# Solute profile in a blocked line: limits and scaling

**"Reaches the profile."** A dilute solute sits in a line of length $L$ and uniform cross-section. A constant force $F>0$ per solute atom acts along $+x$. The temperature $T$ is uniform, the host is at rest, the solution is ideal, and no solute passes either end or leaves solution. With $c_0$ the mean number of solute atoms per volume and $a=F/kT$, the steady profile is

$$c(x)=c_0\,\frac{aL\,e^{ax}}{e^{aL}-1},\qquad \frac{c(L)}{c(0)}=e^{FL/kT}.$$

**"Steady."** Diffusion and drift, with the Einstein mobility $D/kT$, give the flux

$$J=D\left(ac-\frac{dc}{dx}\right).$$

A steady state makes $J$ the same at every $x$, and a blocked end makes that value zero. Hence $dc/dx=ac$ and $c=Ae^{ax}$. Because both ends are blocked, the solute content is conserved:

$$A\int_0^L e^{ax}\,dx=A\,\frac{e^{aL}-1}{a}=c_0L .$$

This fixes $A$ and gives the profile.

**"Independent of diffusivity."** The bracket in $J$ must vanish wherever $D>0$. The profile is therefore unchanged if $D$ varies along the line, as long as the flux keeps the form above with the same $F$.

**"Depends on $FL/kT$."** Dimensional analysis gives the same verdict. The quantities are $c,c_0,x,L,F,kT$ and $D$. Mass enters through $F$ and $kT$ and cancels in $F/kT$, which cancels time as well. That leaves $D$ with no partner to cancel its unit of time. The remaining groups are $c/c_0$, $x/L$, $c_0L^3$ and

$$p=\frac{FL}{kT}.$$

The equations are linear in $c$, so $c/c_0$ cannot depend on $c_0L^3$. With $s=x/L$,

$$\frac{c}{c_0}=f(s;p)=\frac{p\,e^{ps}}{e^p-1}.$$

Reversing the force mirrors the line: $f(s;-p)=f(1-s;p)$.

**"Weak force": $p\ll1$.** The form $0/0$ at $p=0$ is removable. Expanding numerator and denominator gives

$$f=1+p\left(s-\tfrac12\right)+p^2\left(\tfrac{s^2}{2}-\tfrac s2+\tfrac1{12}\right)+O(p^3).$$

The first correction is a straight tilt about the midpoint. The second raises both ends by $p^2/12$ and lowers the midpoint by $p^2/24$. At the downstream end,

$$\frac{c(L)}{c_0}=\frac{p}{1-e^{-p}}=1+\frac p2+\frac{p^2}{12}+\dots$$

**"Strong force": $p\gg1$.** Expanding in $e^{-p}$ instead gives

$$f=p\,e^{-p(1-s)}\left(1+e^{-p}+\dots\right).$$

The solute gathers in a layer of decay length $kT/F$ at the downstream end. There $c(L)\to c_0FL/kT$, while $c(0)\to c_0\,p\,e^{-p}$. At fixed $c_0$ a longer line has a higher peak, because it holds more solute. At fixed content per area $N=c_0L$ the peak tends to $NF/kT$, which does not contain $L$.

**"Where does weak become strong?"** Define the crossover of the downstream concentration as the point where $1+p/2$ equals $p$. This is $p=2$, where both forms give 2 and the full expression gives 2.31. Varying one parameter at a time, with the others fixed:

| Parameter | Small value: $c(L)/c_0$ | Large value: $c(L)/c_0$ | Crossover |
|---|---|---|---|
| $F$ | $1+FL/2kT$ | $FL/kT$ | $F=2kT/L$ |
| $L$ | $1+FL/2kT$ | $FL/kT$ | $L=2kT/F$ |
| $T$ | $FL/kT$ | $1+FL/2kT$ | $T=FL/2k$ |

The width of the transition follows from a tolerance. The relative error of $1+p/2$ is

$$1-\left(1+\frac p2\right)\frac{1-e^{-p}}{p},$$

which grows with $p$ because $e^p>1+p+p^2/2$. It reaches 1 percent at $p=$ 0.380. The relative error of the strong form $p$ is $e^{-p}$, which falls to the same tolerance at $p=$ 4.61.

The downstream concentration $c(L)/c_0$ is plotted against $p$, the only parameter it depends on, together with the weak and strong forms. The two straight lines cross at $p=2$, and the full expression lies above both, leaving the first and approaching the second. The vertical lines at $p=$ 0.380 and $p=$ 4.61 bound the transition, between which neither form meets the tolerance.

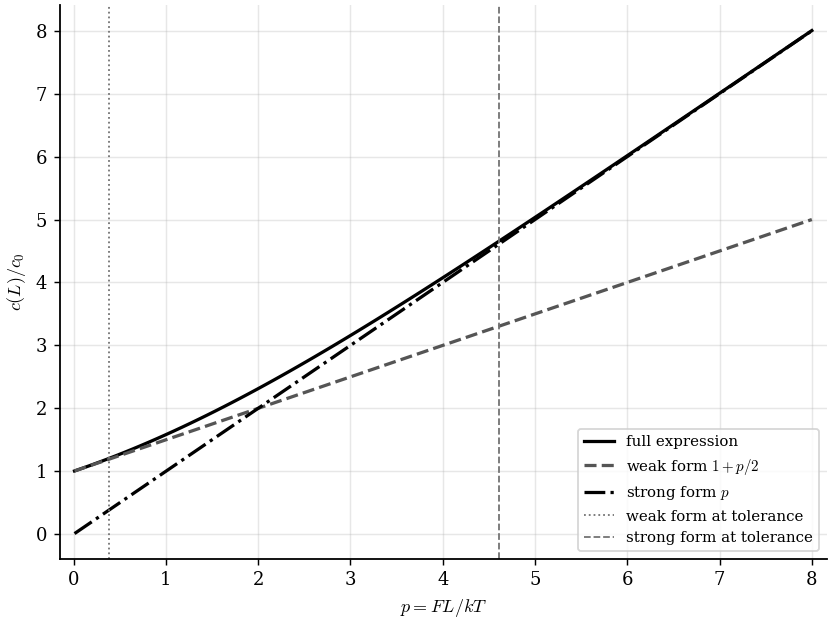

**"The crossover" depends on the quantity.** The mean solute position is

$$\frac{\bar x}{L}=\int_0^1 s f\,ds=\frac1{1-e^{-p}}-\frac1p .$$

It starts as $\frac12+p/12$ and ends as $1-1/p$. The initial straight line reaches the limit 1 at $p=6$, three times the crossover value of the end concentration.

**"Diffusivity drops out" of the profile, but not of the wait.** For uniform $D$, the transient obeys $\partial c/\partial t=D(c''-ac')$. Put $c=e^{ax/2}u(x)e^{-\lambda t}$. Zero flux at $x=0$ selects

$$u=\cos qx+\frac{a}{2q}\sin qx,\qquad \lambda=D\left(q^2+\frac{a^2}{4}\right).$$

The flux of this mode is proportional to $(q+a^2/4q)\sin qx$. Zero flux at $x=L$ thus requires $q=n\pi/L$ with $n=1,2,\dots$, or $q^2=-a^2/4$, which is the steady profile with $\lambda=0$. The slowest decay time is

$$\tau=\frac{L^2}{D\left(\pi^2+p^2/4\right)}.$$

- Weak force: $\tau=\dfrac{L^2}{\pi^2D}\left(1-\dfrac{p^2}{4\pi^2}+\dots\right)$, set by diffusion over the whole line.
- Strong force: $\tau=\dfrac{4}{Da^2}\left(1-\dfrac{4\pi^2}{p^2}+\dots\right)$, whose leading term does not contain $L$.

The two leading terms are equal at $p=2\pi$.

**"Constant force" in a wire.** Let the solute have effective charge number $Z^*$, and let the line have resistivity $\rho$ and current density $j$. The field is $\rho j$, so $F=|Z^*|e\rho j$. The axis $x$ follows the force, which is opposite to the conventional current if $Z^*<0$. Then

$$p=\frac{|Z^*|e\rho jL}{kT}.$$

Current density and length enter as the product $jL$. At fixed $Z^*$ and $\rho$, $p$ falls as $1/T$. If instead $\rho$ is proportional to $T$, then $p$ does not change with temperature.

**"Low current density": numbers for a model metal line.** Take $L=$ 5 µm and $T=$ 600 K, with assumed $|Z^*|=$ 10, assumed $\rho=$ 40 Ω nm and assumed $D=$ 10⁻¹² cm²/s. At the low current density of 10⁵ A/cm², the energy $FL$ is 2 meV against $kT=$ 51.7 meV. The table adds two higher current densities at the same temperature.

| $j$ (A/cm²) | $p$ | $c(0)/c_0$ | $c(L)/c_0$ | $c(L)/c(0)$ | $\bar x/L$ |
|---|---|---|---|---|---|
| 10⁵ | 0.0387 | 0.981 | 1.02 | 1.04 | 0.503 |
| 10⁶ | 0.387 | 0.819 | 1.21 | 1.47 | 0.532 |
| 10⁷ | 3.87 | 0.0826 | 3.95 | 47.9 | 0.763 |

The first row lies in the weak regime by the tolerance above: the downstream end gains 1.95 percent over the mean. The crossover $p=2$ is reached at 5.17 × 10⁶ A/cm² in this line, or at a length of 259 µm if the low current density is kept. The slowest decay time at the low current density is 2.53 × 10⁴ s. Doubling $D$ halves this time and leaves the table unchanged.

**"Dilute" is a condition on the peak.** The mean concentration scales the profile without changing its shape, but the largest concentration is $c_0\,p/(1-e^{-p})$. Let the mean solute site fraction be 1 percent, and let the model count as dilute up to an assumed 5 percent. The peak reaches that bound at $p=$ 4.97, or 1.28 × 10⁷ A/cm² in the model line. All three rows of the table stay below it. In the strong regime the condition becomes a bound on the product $c_0FL/kT$, so a mean concentration that is acceptable in a short line can violate it in a longer one.